ENTROPY PER CARRIER IN A PARABOLIC BAND

1. Premises and conventions

N conduction electrons occupy a volume V, with density n = N/V.

(a) The electrons are independent and in equilibrium at temperature T and chemical potential μ.
(b) The band is a single isotropic parabola with spin degeneracy 2. Energies E are counted from the band edge, so E = ħ²κ²/(2m), with wavenumber κ. The effective mass m depends on neither T nor n.
(c) The potential in V is uniform, and V is large enough for sums over states to become integrals.
(d) S is the entropy of the electron occupation alone. Lattice and dopant entropies are not part of it.

k is the Boltzmann constant and ln the natural logarithm. Reduced variables:

x = E/(kT), η = μ/(kT), σ = S/(Nk).

Occupation: f = 1/(e^(x−η) + 1).

Fermi-Dirac integrals carry the gamma-function prefactor:

F_j(η) = [1/Γ(j+1)] ∫₀^∞ x^j f dx, j > −1.

Claim: σ = (5/2) F_3/2(η)/F_1/2(η) − η.

2. Counting states

Periodic boundary conditions give Vκ³/(3π²) states, spin included, below wavenumber κ. Insert κ² = 2mkTx/ħ² and differentiate with respect to x:

dZ = V Nc (2/√π) x^(1/2) dx, Nc = 2 [mkT/(2πħ²)]^(3/2).   (1)

The electron number is N = ∫ f dZ. Since Γ(3/2) = √π/2,

n = Nc F_1/2(η).   (2)

f increases with η at every x, so F_1/2 increases strictly, from 0 at η → −∞ to ∞ at η → ∞. Hence n/Nc fixes η, and η fixes n/Nc.

3. Entropy of one state

A state that is filled with probability f and empty with probability 1−f has the entropy

s₁/k = −f ln f − (1−f) ln(1−f).

From the form of f, f/(1−f) = e^(η−x), so ln f = ln(1−f) + η − x. Substitute this for ln f:

s₁/k = −ln(1−f) + (x−η) f.

Also 1−f = 1/(1 + e^(η−x)). With L = ln(1 + e^(η−x)),

s₁/k = L + (x−η) f.   (3)

4. Sum over states

Independent states have additive entropies. From (1) and (3),

S/(k V Nc) = (2/√π) ∫₀^∞ x^(1/2) [L + x f − η f] dx.   (4)

First term: dL/dx = −f. Integrate by parts:

∫₀^∞ x^(1/2) L dx = (2/3) ∫₀^∞ x^(3/2) f dx.

The boundary term (2/3) x^(3/2) L vanishes at x = 0, where L is finite, and at infinity, where L < e^(η−x).

First and second terms together: the factor is 2/3 + 1 = 5/3. With Γ(5/2) = 3√π/4,

(2/√π)(5/3)(3√π/4) F_3/2 = (5/2) F_3/2.

Third term: −η F_1/2.

Therefore S/(k V Nc) = (5/2) F_3/2 − η F_1/2. Divide by n/Nc = F_1/2 from (2):

σ(η) = (5/2) F_3/2(η)/F_1/2(η) − η.   (5)

Mass, density and temperature enter through η alone.

Convention check: with integrals I_j = Γ(j+1) F_j, which lack the prefactor, the same σ reads (5/3) I_3/2/I_1/2 − η, because Γ(3/2)/Γ(5/2) = 2/3.

5. σ decreases strictly with η

The adiabat needs the converse too: a given σ must belong to a single η.

Since ∂f/∂η = −∂f/∂x, integration by parts gives dF_j/dη = F_(j−1) for j > 0. Differentiate (5):

dσ/dη = 3/2 − (5/2) F_3/2 F_−1/2/(F_1/2)².   (6)

To find its sign, put w = −∂f/∂x > 0 and M_p = ∫₀^∞ x^p w dx. One more integration by parts gives F_j = M_(j+1)/Γ(j+2), that is,

F_3/2 = M_5/2/Γ(7/2), F_1/2 = M_3/2/Γ(5/2), F_−1/2 = M_1/2/Γ(3/2).

The Cauchy-Schwarz inequality with weight w, applied to x^(5/4) and x^(1/4), gives

M_5/2 M_1/2 > (M_3/2)².

It is strict because the two functions are not proportional. Hence

F_3/2 F_−1/2/(F_1/2)² > Γ(5/2)²/[Γ(7/2) Γ(3/2)] = (3/2)/(5/2) = 3/5.

Insert this in (6): dσ/dη < 3/2 − 3/2 = 0. So σ fixes η.

6. Adiabats

Let V change reversibly, with N fixed and no heat passing to the electrons. Then S and N are constant, so σ is constant. By section 5, η is constant. By (2), n/Nc is constant. Nc is proportional to T^(3/2) at fixed m, so

n T^(−3/2) = constant, or T V^(2/3) = constant.   (7)

This holds at any degeneracy, under premises (a) to (d).

Pressure: the mean energy is U = ∫ kTx f dZ. With (1) and Γ(5/2),

U = (3/2) N kT F_3/2/F_1/2.   (8)

At constant η, U is proportional to T, hence to V^(−2/3). Then

P = −(∂U/∂V)_(S,N) = (2/3) U/V,

and P V^(5/3) is constant on the adiabat.

7. Consistency with the first law

At fixed V and N, thermodynamics demands T dS = dU. Both sides follow from the formulas above.

Hold n fixed in (2) and differentiate with respect to ln T:

dη/d ln T = −(3/2) F_1/2/F_−1/2.

Multiply by (6):

C_V/(Nk) = dσ/d ln T = (15/4) F_3/2/F_1/2 − (9/4) F_1/2/F_−1/2.   (9)

From (8), with r = F_3/2/F_1/2 and dr/dη = 1 − F_3/2 F_−1/2/(F_1/2)²:

(1/Nk) dU/dT = (3/2) r + (3/2)(dr/dη)(dη/d ln T)
= (3/2) r − (9/4) F_1/2/F_−1/2 + (9/4) r.

The terms in r add to (15/4) r, which reproduces (9).

8. Nondegenerate limit, η → −∞

For η < 0 expand f in powers of e^(η−x) and integrate term by term. The series converges absolutely. With z = e^η,

F_j = z − z²/2^(j+1) + O(z³).

Ratio: F_3/2/F_1/2 = 1 + z (2^(−3/2) − 2^(−5/2)) + O(z²) = 1 + 2^(−5/2) z + O(z²).

Let ν = n/Nc = F_1/2. Then ln ν = η − 2^(−3/2) z + O(z²), and z = ν + O(ν²), so

η = ln ν + 2^(−3/2) ν + O(ν²).

Insert both in (5). The coefficient of ν is (5/2) 2^(−5/2) − 2^(−3/2) = (1/2) 2^(−5/2) = 1/(8√2):

σ = 5/2 − ln(n/Nc) + (n/Nc)/(8√2) + O((n/Nc)²).   (10)

The first two terms are the Sackur-Tetrode entropy. Spin degeneracy 2 is contained in Nc.

9. Degenerate limit, η → ∞

Sommerfeld's expansion, for a power h(x) = x^j with j > 0, reads

∫₀^∞ h f dx = ∫₀^η h dx + (π²/6) h′(η) + higher orders,

each further order being smaller by η^(−2). For the two integrals it gives

F_1/2 = [4/(3√π)] η^(3/2) [1 + π²/(8η²) + O(η^(−4))],
F_3/2 = [8/(15√π)] η^(5/2) [1 + 5π²/(8η²) + O(η^(−4))].

The prefactors have the ratio (2/5) η. Therefore

(5/2) F_3/2/F_1/2 = η [1 + (5π² − π²)/(8η²) + O(η^(−4))] = η + π²/(2η) + O(η^(−3)).

The term η cancels in (5): σ = π²/(2η) + O(η^(−3)). The correction terms are needed here, because the leading terms alone give zero.

To express σ by density, define the Fermi energy at zero temperature, counted from the band edge:

EF = ħ²(3π²n)^(2/3)/(2m).

With (1) this is the same as n/Nc = [4/(3√π)] (EF/kT)^(3/2). Comparison with F_1/2 shows η = (EF/kT)[1 + O((kT/EF)²)]. Hence

σ = (π²/2) kT/EF + O((kT/EF)³).   (11)

At fixed n, T → 0 gives σ → 0.

10. Numerical illustration: a heavily doped n-type layer

Model system: electron density n = 2 × 10¹⁹ cm⁻³ at T = 300 K, with an assumed effective mass m = 0.3 mₑ, where mₑ is the free-electron mass. Premises (a) to (d) are taken to hold. The results belong to this model.

Step 1. Equation (1): Nc = 4.12 × 10¹⁸ cm⁻³, so n/Nc = 4.85.

Step 2. Solve F_1/2(η) = n/Nc numerically: η = 3.19. The chemical potential lies 82.5 meV above the band edge.

Step 3. At this η, F_3/2 = 8.69. Equation (5) gives

σ = S/(Nk) = 1.28.

The entropy density is nkσ = 3.55 × 10⁻⁴ J/(K cm³).

Step 4. Compare with the leading limiting forms. The Fermi energy is EF = 89.6 meV.

Sackur-Tetrode, 5/2 − ln(n/Nc): 0.921
Full result (5): 1.28
Degenerate form, (π²/2) kT/EF: 1.42

The full value lies between the two. The Sackur-Tetrode form is low by 28 % and the degenerate form high by 11 %.

The entropy per carrier σ = S/(Nk) is plotted against η for the full result and both limiting forms, with n/Nc = F_1/2(η) from (2); mass, density and temperature enter only through η, and the vertical line marks the model layer at η = 3.19. The Sackur-Tetrode form is close to the full result at η = 0 but falls increasingly below it and turns negative, while the degenerate form starts far too high and approaches the full result as η grows.

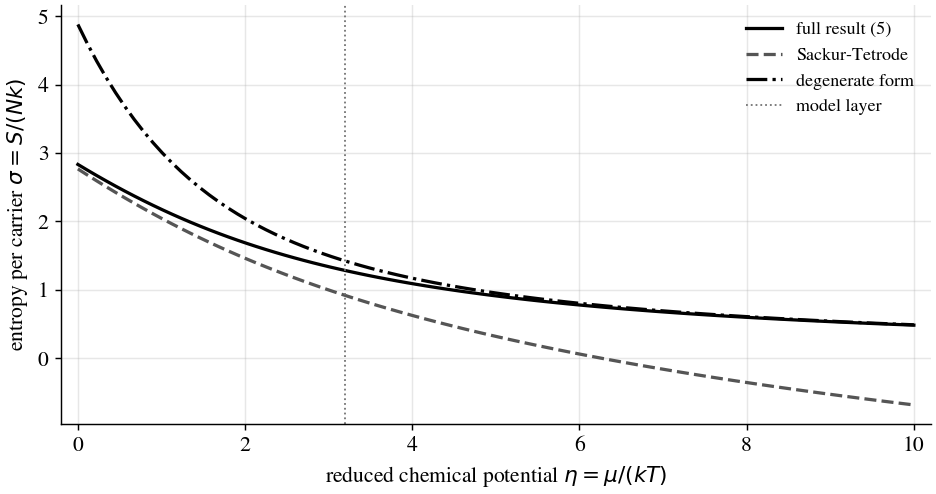

Step 5. Double the volume of the model gas reversibly, with N fixed and no heat exchanged. Equation (7) gives the final temperature

T₂ = T/2^(2/3) = 189 K.

At the density n/2 and temperature T₂, equation (2) returns η = 3.19 and equation (5) returns σ = 1.28: both are unchanged.